# Eccentricity factor for leakage through a narrow annular gap

**Result.** For a thin annulus with mean radial gap $h$ and relative eccentricity $e$,

$$\frac{Q(e)}{Q(0)}=1+\frac32e^2,\qquad 0\le e\le 1 .$$

A stem touching one side of its bore leaks $\tfrac52$ times as much as a centred stem, at equal dimensions, gas, temperature and end pressures.

## 1. Premises and conventions

1. **Geometry.** A straight stem of radius $a$ sits in a straight bore of radius $b=a+h$ over a length $L$. The clearance $h$ is radial, half the difference of the diameters. The axes are parallel and a distance $eh$ apart: $e=0$ is centred, $e=1$ is touching. The gap is thin, $h\ll a$, and long, $L\gg h$.
2. **Flow.** Steady, laminar, with constant viscosity $\mu$. Inertia is dropped; section 8 derives its size.
3. **Walls.** The gas sticks to both walls. Section 7 replaces this premise by a slip law.
4. **Gas.** Ideal and at uniform temperature $T$, so the molar density is $n=p/(RT)$.
5. **Ends.** The pressure is $p_1$ all around the inlet $z=0$ and $p_2<p_1$ all around the outlet $z=L$.

$Q$ is the molar leak rate, in mol/s. The angle $\theta$ is measured around the stem axis from the direction in which the gap is widest.

## 2. Local gap

Put the origin on the stem axis. The bore axis is displaced by $eh$ towards $\theta=0$. A bore point at distance $r$ and angle $\theta$ satisfies

$$r^2-2r\,eh\cos\theta+e^2h^2=b^2 .$$

The positive root is

$$r=eh\cos\theta+\sqrt{b^2-e^2h^2\sin^2\theta}.$$

Subtract $a=b-h$:

$$r-a=h(1+e\cos\theta)-\delta,\qquad \delta=b-\sqrt{b^2-e^2h^2\sin^2\theta}.$$

**Bound on $\delta$.** Multiply and divide by the sum of $b$ and the root:

$$\delta=\frac{e^2h^2\sin^2\theta}{b+\sqrt{b^2-e^2h^2\sin^2\theta}}\quad\Rightarrow\quad 0\le\delta\le\frac{e^2h^2\sin^2\theta}{b}.$$

Since $e\le1$,

$$e^2\sin^2\theta=e^2-e^2\cos^2\theta\le 1-e^2\cos^2\theta=(1-e\cos\theta)(1+e\cos\theta).$$

Hence

$$\delta\le\frac{h}{b}(1-e\cos\theta)\,h(1+e\cos\theta)\le\frac{2h}{b}\,h(1+e\cos\theta).$$

The relative correction is at most $2h/b$ at every angle, including angles near the contact line. To leading order in $h/b$ the local gap is therefore

$$g(\theta)=h(1+e\cos\theta).$$

Its mean over $\theta$ is $h$, because $\cos\theta$ averages to zero.

## 3. Local cubic law

Let $y=r-a$ run across the gap from the stem ($y=0$) to the bore ($y=g$). Try a pressure that depends on $z$ alone, and write $G=-dp/dz>0$. Section 4 confirms this choice.

With inertia and slow axial changes dropped, the axial force balance is

$$\mu\left(\frac{\partial^2u}{\partial r^2}+\frac1r\frac{\partial u}{\partial r}+\frac1{r^2}\frac{\partial^2u}{\partial\theta^2}\right)=-G .$$

Keep the first term:

$$\mu\frac{\partial^2u}{\partial y^2}=-G .$$

Integrate twice:

$$u=-\frac{G}{2\mu}y^2+Ay+B .$$

- $u(0)=0$ gives $B=0$.
- $u(g)=0$ gives $A=Gg/(2\mu)$.

Thus

$$u=\frac{G}{2\mu}\,y(g-y).$$

**Size of the dropped terms.** Insert this profile, with $g\le2h$ and $r\ge a$.

- Curvature term: $|\partial u/\partial y|\le Gg/(2\mu)$, so
$$\frac{\mu}{r}\left|\frac{\partial u}{\partial r}\right|\le\frac{Gg}{2a}\le G\,\frac ha .$$
- Circumferential term: $|d^2g/d\theta^2|=eh|\cos\theta|\le h$ and $y\le2h$, so
$$\frac{\mu}{r^2}\left|\frac{\partial^2u}{\partial\theta^2}\right|\le\frac{G}{2}\,\frac{2h\cdot h}{a^2}=G\,\frac{h^2}{a^2}.$$

Both vanish relative to $G$ as $h/a\to0$. Each strip of the annulus then acts as a plane slot of height $g(\theta)$.

**Flux.** The volume flow per unit width is

$$q=\int_0^g u\,dy=\frac{G}{2\mu}\left(\frac{g^3}{2}-\frac{g^3}{3}\right)=\frac{g^3}{12\mu}\,G .$$

Two powers of $g$ come from the mean speed $\bar u=q/g=g^2G/(12\mu)$, the third from the height of the slot.

## 4. From local flux to gas leakage

The molar flux per unit width is

$$j=nq=\frac{g^3}{12\mu RT}\,p\left(-\frac{dp}{dz}\right)=-\frac{g^3}{24\mu RT}\,\frac{d(p^2)}{dz}.$$

A pressure without $\theta$-dependence drives no circumferential flow. Steady conservation then requires $j$ to be constant along $z$ at each angle. As $g$ does not depend on $z$, $p^2$ must be linear:

$$p^2(z)=p_1^2-(p_1^2-p_2^2)\frac zL .$$

This one profile meets the end conditions and conserves gas at every $\theta$, whatever the local gap. The choice $p=p(z)$ is confirmed, and

$$j(\theta)=\frac{g(\theta)^3}{24\mu RT}\,\frac{p_1^2-p_2^2}{L}.$$

Sum over strips of width $a\,d\theta$:

$$Q(e)=\frac{a\,(p_1^2-p_2^2)}{24\mu RTL}\int_0^{2\pi}g(\theta)^3\,d\theta .$$

Gas properties, pressures and length stand in front of the integral. Eccentricity enters through the integral of $g^3$.

## 5. Angular average

Insert $g=h(1+e\cos\theta)$ and expand:

$$(1+e\cos\theta)^3=1+3e\cos\theta+3e^2\cos^2\theta+e^3\cos^3\theta .$$

Averages over a full turn:

- $\langle\cos\theta\rangle=0$ and $\langle\cos^3\theta\rangle=0$, since both functions change sign under $\theta\to\theta+\pi$.
- $\langle\cos^2\theta\rangle=\tfrac12$, since $\cos^2\theta=\tfrac12(1+\cos2\theta)$.

Therefore

$$\frac1{2\pi}\int_0^{2\pi}(1+e\cos\theta)^3d\theta=1+\frac32e^2 .$$

The centred leak rate is

$$Q(0)=\frac{2\pi a\,h^3}{12\mu L}\,\frac{p_1^2-p_2^2}{2RT},$$

and the eccentricity factor is

$$\boxed{F(e)=\frac{Q(e)}{Q(0)}=1+\frac32e^2}$$

**Why the leak grows.** Pair opposite strips, with gaps $h(1+s)$ and $h(1-s)$, where $s=e\cos\theta$:

$$\frac{(1+s)^3+(1-s)^3}{2}=1+3s^2 .$$

The wide strip gains more than the narrow strip loses. Averaging $3s^2$ over $\theta$ gives $\tfrac32e^2$ again.

## 6. Consequences

**Bracket for an unknown position.** $F$ increases with $e$, from $F(0)=1$ to $F(1)=\tfrac52$. Hence

$$Q(0)\le Q(e)\le\tfrac52\,Q(0).$$

A leak budget that covers every parallel position of the stem uses the upper bound.

**Same open area.** The area between the circles is $\pi(b^2-a^2)$ for every $e$. The extra leakage comes from redistributing the gap, not from enlarging it.

**Gap inferred from a leak reading.** Suppose a reading $Q(e)$ is converted to a clearance $h_{\rm c}$ with the centred formula. Since $Q(0)\propto h^3$,

$$h_{\rm c}=h\,F(e)^{1/3}.$$

For a touching stem the inferred clearance is 1.36 times the true mean clearance.

**Where the gas passes.** Integrate the expanded cube over the wide half, $-\pi/2<\theta<\pi/2$. The four integrals are

$$\int d\theta=\pi,\quad\int\cos\theta\,d\theta=2,\quad\int\cos^2\theta\,d\theta=\frac\pi2,\quad\int\cos^3\theta\,d\theta=\frac43 .$$

Divide the sum by $2\pi F$ to obtain the share of the leak:

$$w(e)=\frac{1}{2\pi F}\left(\pi+6e+\frac{3\pi}{2}e^2+\frac43e^3\right)=\frac12+\frac{3e+\tfrac23e^3}{\pi\left(1+\tfrac32e^2\right)} .$$

At contact, the wide half carries a fraction 0.967 of the leak.

## 7. Correction for wall slip

Replace premise 3 by a slip law at both walls, taken to hold at every angle:

$$u(0)=\ell\,\frac{\partial u}{\partial y}\Big|_0,\qquad u(g)=-\ell\,\frac{\partial u}{\partial y}\Big|_g .$$

Take the slip length inversely proportional to pressure, $\ell=\Lambda/p$ with constant $\Lambda$.

**Profile.** The force balance is unchanged, so $u=-Gy^2/(2\mu)+Ay+B$. The condition at $y=0$ gives $B=\ell A$. The condition at $y=g$ gives

$$-\frac{Gg^2}{2\mu}+Ag+\ell A=\ell\left(\frac{Gg}{\mu}-A\right)\;\Rightarrow\;A(g+2\ell)=\frac{Gg}{2\mu}(g+2\ell)\;\Rightarrow\;A=\frac{Gg}{2\mu}.$$

So

$$u=\frac{G}{2\mu}\left[y(g-y)+\ell g\right],\qquad q=\frac{G}{12\mu}\left(g^3+6\ell g^2\right).$$

**Molar flux.** Multiply by $n=p/(RT)$ and use $\ell p=\Lambda$:

$$j_z=\frac{1}{12\mu RT}\left(g^3p+6\Lambda g^2\right)\left(-\frac{\partial p}{\partial z}\right).$$

The bracket now mixes $p$ and $g$ differently at each angle, so $p$ may depend on $\theta$ and drive circumferential flow. The total leak follows without solving for $p(z,\theta)$:

1. Circumferential flow carries gas around the stem but not out of the annulus. The integral of $a\,j_z$ over $\theta$ is thus the same $Q$ at every $z$.
2. Integrate over $z$ from 0 to $L$. The left side becomes $QL$.
3. At fixed $\theta$, the pressure runs from $p_1$ to $p_2$, so
$$\int_0^L p\left(-\frac{\partial p}{\partial z}\right)dz=\frac{p_1^2-p_2^2}{2},\qquad \int_0^L\left(-\frac{\partial p}{\partial z}\right)dz=p_1-p_2 .$$

With the mean pressure $\bar p=(p_1+p_2)/2$, this gives

$$Q=\frac{a\,(p_1-p_2)}{12\mu RTL}\int_0^{2\pi}\left(g^3\bar p+6\Lambda g^2\right)d\theta .$$

The second average is $\langle(1+e\cos\theta)^2\rangle=1+\tfrac12e^2$. Define

$$\kappa=\frac{6\Lambda}{h\bar p}.$$

Then the factor with slip is

$$F_{\rm s}(e)=\frac{1+\frac32e^2+\kappa\left(1+\frac12e^2\right)}{1+\kappa}=1+\frac32e^2-\frac{\kappa}{1+\kappa}\,e^2 .$$

Slip raises the centred leak by the factor $1+\kappa$ and lowers the eccentricity factor. For $\kappa\to0$ the cubic-law result returns.

The eccentricity factor rises ever more steeply as the stem moves from the centre to contact, and slip flattens the rise: at $e=1$ the factor falls from $\tfrac52$ without slip to 2 at $\kappa=1$. The curves show $F_{\rm s}(e)$ with $\kappa$ held at 0, $\tfrac13$ and 1.

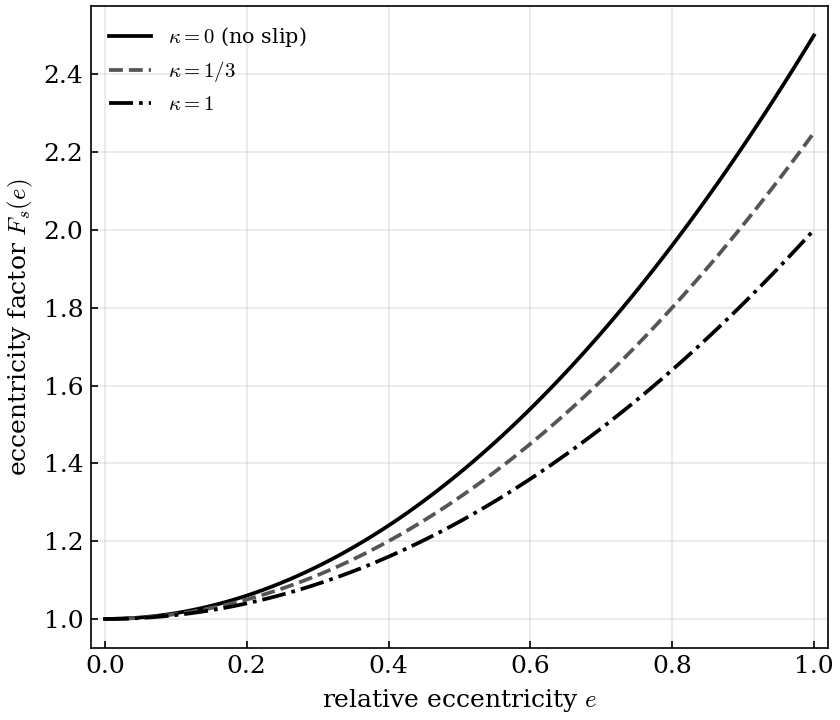

## 8. Size of the inertia term

Return to the no-slip solution. Let $m$ be the molecular mass and $\rho=mp/(k_BT)$ the density. The axial momentum carried per unit width is

$$\int_0^g\rho u^2dy=\frac65\,\rho\bar u^2g ,$$

because $u=6\bar u\,y(g-y)/g^2$ and $\int_0^g y^2(g-y)^2dy=g^5/30$.

Conservation keeps $J=\rho\bar u$ constant along $z$. Hence $\rho\bar u^2=J^2/\rho=J^2k_BT/(mp)$, and the momentum gain per unit volume is

$$\frac65\frac{d}{dz}\left(\frac{J^2k_BT}{mp}\right)=\frac65\,\frac{J^2k_BT}{mp^2}\,G .$$

Divide by the driving gradient $G$ and insert $J=mp\bar u/(k_BT)$:

$$\varepsilon=\frac65\,\frac{m\bar u^2}{k_BT}.$$

Along the gap $G=(p_1^2-p_2^2)/(2Lp)$, so $\bar u$ is greatest at the outlet. Around the stem it is greatest at $g=(1+e)h$. The largest ratio therefore uses

$$\bar u_{\max}=\frac{(1+e)^2h^2}{12\mu}\,\frac{p_1^2-p_2^2}{2Lp_2}.$$

## 9. Numerical illustration: NF₃ along a valve stem

Model system: a stem of radius 3 mm with mean radial clearance 5 µm over a length of 10 mm. NF₃ at 300 K leaks from 300 kPa to 100 kPa, both absolute. The viscosity is an assumed 1.8 × 10⁻⁵ Pa s. The slip length is an assumed 50 nm at 100 kPa. The leak rates below are those of this model.

**Centred stem, no slip.** The formula of section 5 gives

$Q(0)=$ 1.75 × 10⁻⁵ mol/s.

Multiplication by $RT/p_2$ converts molar rates to volume rates at outlet pressure and temperature.

| $e$ | $F(e)$ | $Q$ in mol/s | volume rate in cm³/s |
|---|---|---|---|
| 0 | 1 | 1.75 × 10⁻⁵ | 0.436 |
| 1/2 | 11/8 | 2.41 × 10⁻⁵ | 0.600 |
| 1 | 5/2 | 4.37 × 10⁻⁵ | 1.09 |

**Thin-gap check.** The gap correction $\delta$ lowers the integral of $g^3$ by a fraction of at most $6h/b=$ 0.010, since $(1-x)^3\ge1-3x$ for $0\le x\le1$.

**Inertia check.** For the touching stem, $\bar u_{\max}=$ 18.5 m/s. With a molecular mass of 71.0 amu, the largest inertia ratio is $\varepsilon=$ 0.012.

**Slip.** The assumed slip length gives $\kappa=$ 0.030. The touching-stem factor becomes $F_{\rm s}(1)=$ 2.471, and the touching-stem leak becomes 4.45 × 10⁻⁵ mol/s.

With sticking walls, moving the stem from the centre to contact raises this model leak from 1.75 × 10⁻⁵ to 4.37 × 10⁻⁵ mol/s, the factor $\tfrac52$.